\section{Clear assists under dipole illumination: the sign of the side lobe}

\subsection{Model and conventions}

A clear slit of width $W$ on a dark mask is flanked by two clear assists of width $w$, centred at $x=\pm d$ with
\begin{equation}
d=\frac{\lambda}{2\sigma\,\mathrm{NA}},\qquad \tfrac12<\sigma<1 .
\label{eq:d}
\end{equation}
All lengths are at wafer scale. The mask is thin, with amplitude factor $t(x)=1$ in the clear openings and $0$ elsewhere; on a reflective mask, clear means reflecting. The field is scalar, the image is in focus, and the pupil is free of aberrations. Pupil coordinates are measured from the chief ray.

The pattern is uniform along $y$, and the two poles lie on the $x$ axis of the pupil at $\pm\sigma$. They are small enough to be treated as points, are mutually incoherent and have equal strength. The pupil then acts as a slit that passes spatial frequencies $|f|\le \mathrm{NA}/\lambda$ with factor 1. Its amplitude point spread is
\begin{equation}
h(x)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}e^{2\pi i f x}\,df
=\frac{\sin(2\pi\,\mathrm{NA}\,x/\lambda)}{\pi x},
\qquad h(0)=\frac{2\,\mathrm{NA}}{\lambda}.
\label{eq:h}
\end{equation}
The pole at $\pm\sigma$ lights the mask with a tilted wave of unit amplitude, so the amplitude at the image centre is
\begin{equation}
E_\pm(0)=\int t(x)\,e^{\pm 2\pi i\sigma\,\mathrm{NA}\,x/\lambda}\,h(x)\,dx ,
\label{eq:E}
\end{equation}
where $h(-x)=h(x)$ has been used. Since $t$ is even, $E_+(0)=E_-(0)$, and this common value is real. The centre intensity, averaged over the poles, is its square.

The openings are taken as narrow, $W,w\ll\lambda/\mathrm{NA}$, so that the tilt phase and $h$ may be evaluated at the centre of each opening. The gain $\Delta I/I$ is the change of centre intensity caused by the assists, divided by the centre intensity of the slit alone. It is sought to first order in $w/W$.

\subsection{An attempt that is wrong}

\textbf{The argument in this subsection contains an error, and its result is wrong.}

The slit alone gives the amplitude $W h(0)$. At the assists the tilt phase is
\begin{equation}
\frac{2\pi\sigma\,\mathrm{NA}\,d}{\lambda}=\pi ,
\label{eq:phase}
\end{equation}
so each assist is lit with the factor $e^{\pm i\pi}=-1$ relative to the slit. The point spread is a bell that falls off from the centre, and its strength at the assist is
\begin{equation}
h(d)=h(0)\,\frac{\sigma}{\pi}\left|\sin\frac{\pi}{\sigma}\right| \qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
The two assists therefore subtract $2w\,h(d)$ from the amplitude of the slit. Squaring and keeping the first order gives
\begin{equation}
\frac{\Delta I}{I}=-\,4\,\frac{w}{W}\,\frac{\sigma}{\pi}\left|\sin\frac{\pi}{\sigma}\right| \qquad\text{(wrong)}.
\label{eq:wronggain}
\end{equation}
According to this result, clear assists at the distance $d$ darken the centre of the slit.

\subsection{The symptom}

The same amplitude can be found in the pupil, without the point spread. The spectrum of the narrow pair of assists is $2w\cos(2\pi f d)$. The pole at $+\sigma$ shifts this spectrum by $\sigma\,\mathrm{NA}/\lambda$, so the pupil passes the mask frequencies from $-(1+\sigma)\mathrm{NA}/\lambda$ to $(1-\sigma)\mathrm{NA}/\lambda$. At the image centre all passed frequencies add with phase factor 1. With $u=f\lambda/\mathrm{NA}$ and $2\pi f d=\pi u/\sigma$, the pair contributes
\begin{equation}
E_{\mathrm{pair}}=\frac{2w\,\mathrm{NA}}{\lambda}\int_{-(1+\sigma)}^{1-\sigma}\cos\frac{\pi u}{\sigma}\,du
=-\frac{4w\,\mathrm{NA}}{\lambda}\,\frac{\sigma}{\pi}\sin\frac{\pi}{\sigma}.
\label{eq:pupil}
\end{equation}
For $\tfrac12<\sigma<1$ the angle $\pi/\sigma$ lies between $\pi$ and $2\pi$, where the sine is negative. Hence $E_{\mathrm{pair}}>0$. The slit alone contributes $2W\,\mathrm{NA}/\lambda>0$, so the pair adds to it. The attempt has the right magnitude and the wrong sign.

\subsection{The faulty line}

The tilt phase in \eqref{eq:phase} is correct. The fault is in \eqref{eq:faulty}, which replaces $h(d)$ by its absolute value. By \eqref{eq:h}, the first two zeros of $h$ on the positive axis are at $x=\lambda/(2\,\mathrm{NA})$ and $x=\lambda/\mathrm{NA}$, and $h$ is negative between them. The condition $\tfrac12<\sigma<1$ is equivalent to
\begin{equation}
\frac{\lambda}{2\,\mathrm{NA}}<d<\frac{\lambda}{\mathrm{NA}} ,
\end{equation}
so each assist sits in the first, negative side lobe.

\subsection{The mended derivation}

Inserting $x=d$ in \eqref{eq:h}, with its sign kept, gives
\begin{equation}
h(d)=h(0)\,\frac{\sigma}{\pi}\sin\frac{\pi}{\sigma}
=-\,h(0)\,\frac{\sigma}{\pi}\left|\sin\frac{\pi}{\sigma}\right| .
\label{eq:hd}
\end{equation}
The tilt supplies one factor $-1$ and the side lobe another. Their product is $+1$, and \eqref{eq:E} becomes
\begin{equation}
E_\pm(0)=W h(0)-2w\,h(d)
=W h(0)\left[1+2\,\frac{w}{W}\,\frac{\sigma}{\pi}\left|\sin\frac{\pi}{\sigma}\right|\right].
\end{equation}
The square of the bracket, to first order in $w/W$, gives the gain
\begin{equation}
\boxed{\;\frac{\Delta I}{I}=4\,\frac{w}{W}\,\frac{\sigma}{\pi}\left|\sin\frac{\pi}{\sigma}\right|,\qquad \tfrac12<\sigma<1 .\;}
\label{eq:gain}
\end{equation}
The assists are constructive, in agreement with \eqref{eq:pupil}.

The range of $\sigma$ matters for the sign. For $\tfrac13<\sigma<\tfrac12$ the angle $\pi/\sigma$ lies between $2\pi$ and $3\pi$, so $h(d)$ is positive. The tilt phase at $d$ is still $\pi$, and the pair then lowers the centre intensity.

\subsection{Size of the error}

Take $\lambda=$ 13.5 nm, $\mathrm{NA}=$ 0.33, $\sigma=$ 0.80, $W=$ 12 nm and $w=$ 4 nm. The assists are centred at $d=$ 25.6 nm from the slit centre, which leaves dark mask between the openings. The point spread there, relative to its centre, has the magnitude $|h(d)|/h(0)=$ 0.180, and its sign is negative.

At the assist centre the two curves have equal magnitude and opposite sign: the point spread is negative there, and its product with the tilt factor is positive. They show $h(x)/h(0)$ and $h(x)\cos(2\pi\sigma\,\mathrm{NA}\,x/\lambda)/h(0)$ against the distance from the slit centre, with $\lambda=$ 13.5 nm, $\mathrm{NA}=$ 0.33 and $\sigma=$ 0.80 held fixed.

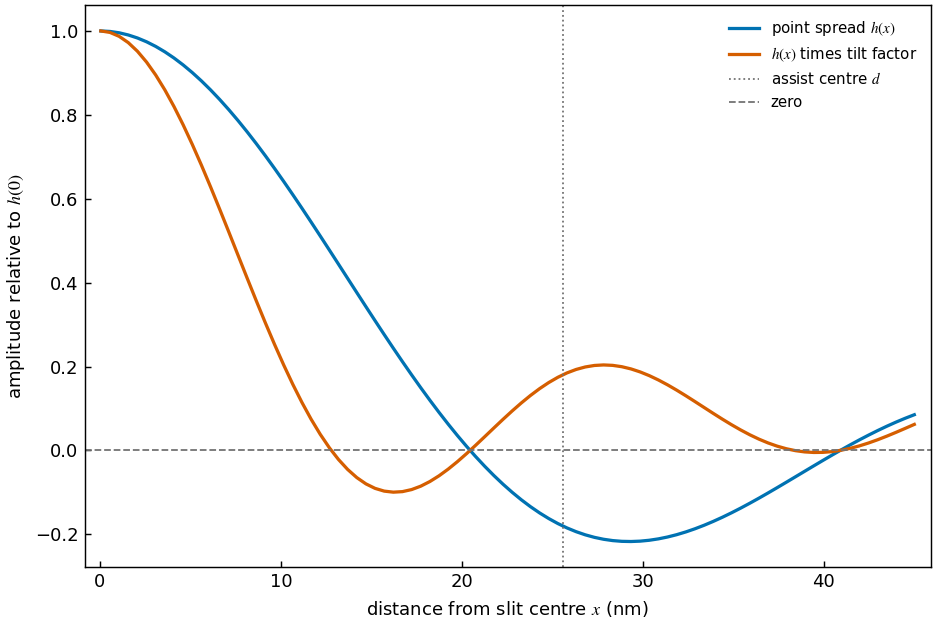

Equation \eqref{eq:gain} gives a gain of 24.0\,\%. The wrong result \eqref{eq:wronggain} gives a loss of the same 24.0\,\%. The two predictions differ by 48.0 percentage points of the intensity of the slit alone, and the attempt predicts a centre intensity that is 0.613 times the value from \eqref{eq:gain}.

The sign does not depend on the narrow-slit and first-order steps in this setting. Without them, \eqref{eq:E} gives
\begin{equation}
\frac{\Delta I}{I}=\left(1+\frac{A_1}{A_0}\right)^2-1,
\end{equation}
with
\begin{equation}
A_0=\int_{-W/2}^{W/2}h(x)\cos\frac{2\pi\sigma\,\mathrm{NA}\,x}{\lambda}\,dx,
\qquad
A_1=2\int_{d-w/2}^{d+w/2}h(x)\cos\frac{2\pi\sigma\,\mathrm{NA}\,x}{\lambda}\,dx .
\end{equation}
Numerical integration yields a gain of 28.4\,\%. This is larger than the first-order value and has the same sign.